# Finding the reference gate voltage

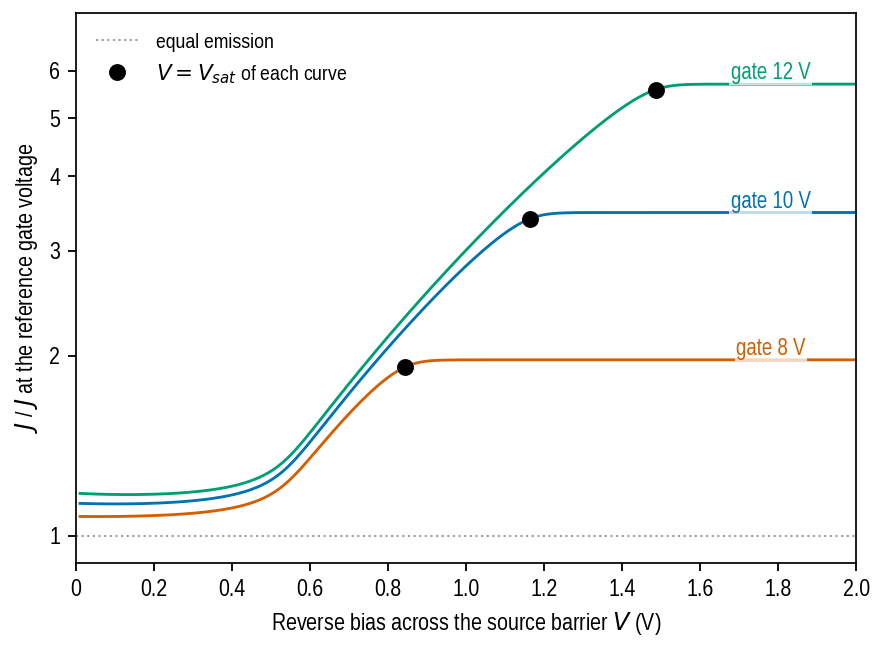

The graph compares electron emission from the source of a modelled, trap-free thin-film transistor at three gate voltages. The horizontal axis is reverse bias across the source barrier, 0 to 2 V. The vertical axis, logarithmic, is current density $J$ divided by its value at an unnamed reference gate voltage. A dotted line marks a ratio of 1.

Three curves lie above it: teal (12 V) on top, blue (10 V), then orange (8 V). All start below 1.2 and stay nearly flat until they bend upward together near 0.5 V. They level off in turn: orange just below 2, blue near 3.5, teal near 5.7. A black dot on each shoulder marks $V_{sat}$, where the channel under the source is almost empty of electrons: 0.84, 1.16 and 1.49 V.

Until its channel empties, a device's source field grows with bias, lowering the barrier and boosting emission. Then the field stops growing. The shared bend therefore shows the reference device saturating while the other three carry on.

That reveals its gate voltage. The dots shift by about 0.32 V for every 2 V on the gate. One step back from orange gives $0.84-0.32=0.52$ V, right at the bend. The reference gate voltage is about 6 V.